CURRENT-INDEPENDENT VOLTAGE DROP OF A MODULATED DRIFT REGION

In high-level injection, with constant lifetime and mobilities and no minority current into the end regions, the conductivity of a p-i-n diode's middle layer grows in proportion to the current density J. For a nearly uniform plasma the ohmic part of the layer voltage is then

V_Ω = W²/[(μₙ + μₚ)τ],

with W the layer thickness, μₙ and μₚ the mobilities and τ the lifetime. If the mobilities differ, the electrostatic potential drop also contains a diffusion (Dember) part of the same order in W. The sum is

Vₘ = W²(μₙ + μₚ)/(4μₙμₚτ).

Neither voltage depends on J, and the two agree for μₙ = μₚ. Both are derived below.

1. Premises and conventions

The layer occupies −d ≤ x ≤ d, so W = 2d. The p⁺ region adjoins x = −d and the n⁺ region adjoins x = d. A forward current flows in the +x direction and has J > 0. The elementary charge is q > 0, the potential is ψ, the field is E = −dψ/dx, and a prime denotes d/dx. The layer voltage is

Vₘ = ψ(−d) − ψ(d) = ∫E dx,

where integrals over x without stated limits run from −d to d. The premises are:

(a) The problem is one-dimensional, steady and isothermal.
(b) Injection is high-level: the carrier densities far exceed the net doping and the equilibrium densities, and p = n is used in the transport equations.
(c) The net recombination rate is n/τ with constant τ.
(d) The mobilities are constant, and the carriers are non-degenerate, so that Dₙ = μₙV_T and Dₚ = μₚV_T with V_T = k_BT/q.
(e) The end regions accept no minority current: Jₙ(−d) = 0 and Jₚ(d) = 0.

Two abbreviations are used throughout:

Σ = μₙ + μₚ,  B = (μₙ − μₚ)/(μₙ + μₚ).

Both mobilities are positive, hence |B| < 1.

2. The current fixes the stored charge

In the steady state the continuity equations read

Jₙ′ = qn/τ,  Jₚ′ = −qn/τ.  (1)

Their sum shows that J = Jₙ + Jₚ is independent of x. By premise (e), Jₙ rises from 0 at x = −d to J at x = d. Integration of the first equation over the layer gives

J = (q/τ) ∫n dx = q n̄ W/τ,  (2)

where n̄ is the mean density. The whole current thus supplies recombination in the layer, and n̄ is proportional to J.

3. The two parts of the voltage

With p = n, the drift-diffusion currents are

Jₙ = qμₙnE + qμₙV_T n′,
Jₚ = qμₚnE − qμₚV_T n′.  (3)

Addition and division by qΣn give the field:

E = J/(qΣn) − B V_T n′/n.  (4)

Integration over x splits the voltage into Vₘ = V_Ω + V_D, with

V_Ω = [J/(qΣ)] ∫dx/n,  (5)
V_D = −B V_T ln[n(d)/n(−d)].  (6)

V_Ω is the ohmic part. V_D is the Dember part, which arises because the two diffusion currents do not cancel when the mobilities differ.

4. The ohmic part

Substitution of J from (2) into (5) removes the current and the charge:

V_Ω = [1/(Στ)] (∫n dx)(∫dx/n).  (7)

A constant factor in n cancels in this product, so V_Ω depends on the shape of the density profile and not on its height. For uniform n the product of the integrals is W², and

V₀ = W²/[(μₙ + μₚ)τ].  (8)

For a nonuniform profile, V_Ω can be enclosed between two bounds. The Cauchy–Schwarz inequality for the functions √n and 1/√n gives

(∫n dx)(∫dx/n) ≥ W²,

so V_Ω ≥ V₀. For the upper bound, let m and M be the smallest and largest densities in the layer. From (n − m)(M − n) ≥ 0, division by n gives

n + mM/n ≤ m + M.

Write A = ∫n dx and integrate:

∫dx/n ≤ [(m + M)W − A]/(mM).

Multiply by A. The product A[(m + M)W − A] is at most (m + M)²W²/4, the maximum of a quadratic in A. With r = m/M this yields

V₀ ≤ V_Ω ≤ V₀ (1 + r)²/(4r).  (9)

As r → 1 the upper factor tends to 1. Equation (9) therefore proves V_Ω → V₀ for a plasma that approaches uniformity, and it bounds the difference when the density ratio r is known.

5. The density profile

The Dember part needs the end densities, and (9) needs r. Both follow from the profile. Multiply the first line of (3) by μₚ and the second by μₙ, then subtract; the field cancels:

μₚJₙ − μₙJₚ = 2qμₙμₚV_T n′.  (10)

Differentiate and insert (1). The left side becomes Σqn/τ, so

Dₐn″ = n/τ,  Dₐ = 2μₙμₚV_T/(μₙ + μₚ).  (11)

Dₐ is the ambipolar diffusion coefficient. The corresponding length is Lₐ = √(Dₐτ).

Premise (e) inserted in (10) fixes the slopes at the ends. At x = −d, Jₙ = 0 and Jₚ = J; at x = d, Jₙ = J and Jₚ = 0. Hence

n′(−d) = −J/(2qμₚV_T),  n′(d) = J/(2qμₙV_T).  (12)

Set u = x/Lₐ and δ = d/Lₐ = W/(2Lₐ). The general solution of (11) is n = a cosh u + b sinh u. The difference and the sum of the end slopes are

n′(d) − n′(−d) = 2a sinh δ/Lₐ = J/(qDₐ),
n′(d) + n′(−d) = 2b cosh δ/Lₐ = −BJ/(qDₐ).

These fix a and b. With Lₐ/Dₐ = τ/Lₐ the profile becomes

n = [Jτ/(2qLₐ)] g(u),
g(u) = cosh u/sinh δ − B sinh u/cosh δ.  (13)

Since |B| < 1, cosh u > |sinh u| and cosh δ > sinh δ, the function g is positive. The integral of g from −δ to δ is 2, which reproduces (2).

The two terms of g combine into one hyperbolic cosine:

g(u) = G cosh(u − u₀),
G = √(1/sinh²δ − B²/cosh²δ),  tanh u₀ = B tanh δ.  (14)

The minimum G lies at u₀, inside the layer. Because g″ = g > 0, the maximum lies at an end and equals coth δ + |B| tanh δ. The density ratio is therefore

r = G/(coth δ + |B| tanh δ).  (15)

Multiplication of numerator and denominator by sinh δ gives

r = √(1 − B² tanh²δ)/[cosh δ (1 + |B| tanh²δ)],

which tends to 1 as δ → 0. A nearly uniform plasma thus follows from W ≪ Lₐ.

6. Both voltages for any ratio W/Lₐ

Insert (13) into (5). The prefactor is 2Lₐ²/(Στ) = 2Dₐ/Σ. From 4μₙμₚ/Σ² = 1 − B² this equals V_T(1 − B²). The integral of 1/cosh is arctan(sinh), so

V_Ω = [V_T(1 − B²)/G] [arctan sinh(δ − u₀) + arctan sinh(δ + u₀)].  (16)

For the Dember part, (13) gives

n(d)/n(−d) = (1 − B tanh²δ)/(1 + B tanh²δ).

With ln[(1 − y)/(1 + y)] = −2 artanh y, equation (6) becomes

V_D = 2B V_T artanh(B tanh²δ).  (17)

This is non-negative for either sign of B, so the Dember part adds to the ohmic part. The current density appears in neither (16) nor (17). Under premises (a) to (e), the current independence of Vₘ therefore holds for every value of W/Lₐ, while the simple algebraic forms belong to W ≪ Lₐ.

7. The nearly uniform limit

For δ → 0, equation (17) reduces to

V_D → 2B²V_Tδ².

The ohmic voltage can be written in the same variables. With W² = 4δ²Dₐτ, equation (8) becomes

V₀ = 4δ²Dₐ/Σ = 2(1 − B²)V_Tδ².

The ratio V_D/V_Ω thus tends to B²/(1 − B²), which does not vanish with δ when the mobilities differ. The sum is

Vₘ → 2V_Tδ² = W²(μₙ + μₚ)/(4μₙμₚτ) = (W²/4τ)(1/μₙ + 1/μₚ).  (18)

The field shows why a small density variation still matters. To leading order g = 1/δ and dg/du = u/δ − B. In the variables u and g, equation (4) reads

E = (V_T/Lₐ)[1 − B² − B dg/du]/g,  (19)

and the leading-order expressions give

E → (V_T/Lₐ²)(d − Bx).  (20)

The field falls linearly with x for B > 0, although the density is uniform to leading order. Its integral over the layer is 2V_Td²/Lₐ² = 2V_Tδ², in agreement with (18). The density differences are small, but the ohmic voltage is small in the same order of δ, and both must be kept in the potential drop.

8. Place in the terminal voltage

Let the end regions and contacts have no ohmic drop, and let each majority-carrier quasi-Fermi potential be constant across its junction. With φₙ and φₚ the quasi-Fermi potentials and nᵢ the intrinsic density, Boltzmann statistics give

n = nᵢ exp[(ψ − φₙ)/V_T],  p = nᵢ exp[(φₚ − ψ)/V_T].

The terminal voltage is V = φₚ(−d) − φₙ(d). Solving for the two potentials and using p = n leads to

V = Vₘ + V_T ln[n(−d)n(d)/nᵢ²].  (21)

Both end densities are proportional to J. Differentiation at fixed temperature therefore gives

dVₘ/dJ = 0,  dV/dJ = 2V_T/J.  (22)

The layer adds a constant to the terminal voltage. The current dependence resides in the junction term.

9. Consistency of the neutrality premise

Poisson's equation gives the space charge ρ = εᵣε₀E′ that belongs to the field found with p = n. Here εᵣ is the static dielectric constant. Write E = (V_T/Lₐ)e(u), where e is the dimensionless factor in (19). With g″ = g, differentiation yields

de/du = −B − (1 − B²)g′/g² + B g′²/g²,

where primes on g denote d/du. Since g″ > 0, g′ rises monotonically from −(1 + B) to 1 − B, so |g′| ≤ 1 + |B|. Together with g ≥ G this gives

|de/du| ≤ |B| + (1 + |B|)²/G².

The charge relative to the plasma density is therefore bounded by

|ρ|/(qn) ≤ [εᵣε₀V_T/(qLₐ²m)] [|B| + (1 + |B|)²/G²].  (23)

For a net donor density N, ρ = q(p − n + N). Hence |p − n|/n is at most N/m plus the right side of (23).

10. Numerical illustration

Consider a model silicon p-i-n diode at 300 K with W = 100 µm and τ = 10 µs. The assumed mobilities are μₙ = 1200 cm²/(V s) and μₚ = 400 cm²/(V s), and the assumed net donor density of the layer is N = 10¹³ cm⁻³. The static dielectric constant of silicon is 11.7 at 300 K (compiled value, Ioffe Institute). The voltages below rest on the assumed mobilities and are those of the model.

First, the mobilities give B = 0.500. With V_T = 25.9 mV, equation (11) gives Dₐ = 15.5 cm²/s, hence Lₐ = 125 µm and δ = 0.401. The density ratio from (15) is r = 0.846.

Next, the net doping and the difference p − n are compared with the plasma density at J = 1 A/cm². Equation (2) gives n̄ = 6.24 × 10¹⁵ cm⁻³, and the smallest density is m = 5.97 × 10¹⁵ cm⁻³. The net donor density is less than one hundredth of m. The bound of section 9 limits |p − n|/n to 0.17 %.

The uniform-plasma formula (8) then gives the ohmic voltage

V₀ = W²/[(μₙ + μₚ)τ] = 6.25 mV.

For the calculated profile, (16) gives V_Ω = 6.265 mV, which exceeds V₀ by 0.24 %. The upper bound in (9) allows an excess of 0.70 %.

The Dember part from (17) is V_D = 1.88 mV. The potential drop across the layer is therefore Vₘ = 8.15 mV, compared with 8.33 mV from the limiting formula (18).

The full Vₘ from (16) and (17) is compared with the limiting formula (18) as W varies, and its ohmic and Dember parts are also shown; the temperature is 300 K, τ = 10 µs, μₙ = 1200 cm²/(V s) and μₚ = 400 cm²/(V s). For W well below Lₐ the full result follows the limiting formula, and both parts grow as W². In the thickest layers shown, the Dember part levels off while the ohmic part carries Vₘ well above the limiting formula.

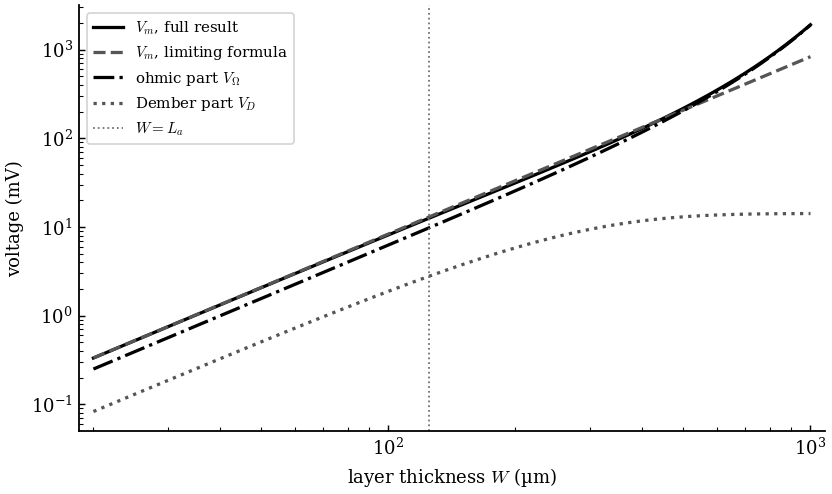

At J = 10 A/cm² the mean density rises to 6.24 × 10¹⁶ cm⁻³. The density and the current grow by the same factor, and the potential drop remains Vₘ = 8.15 mV.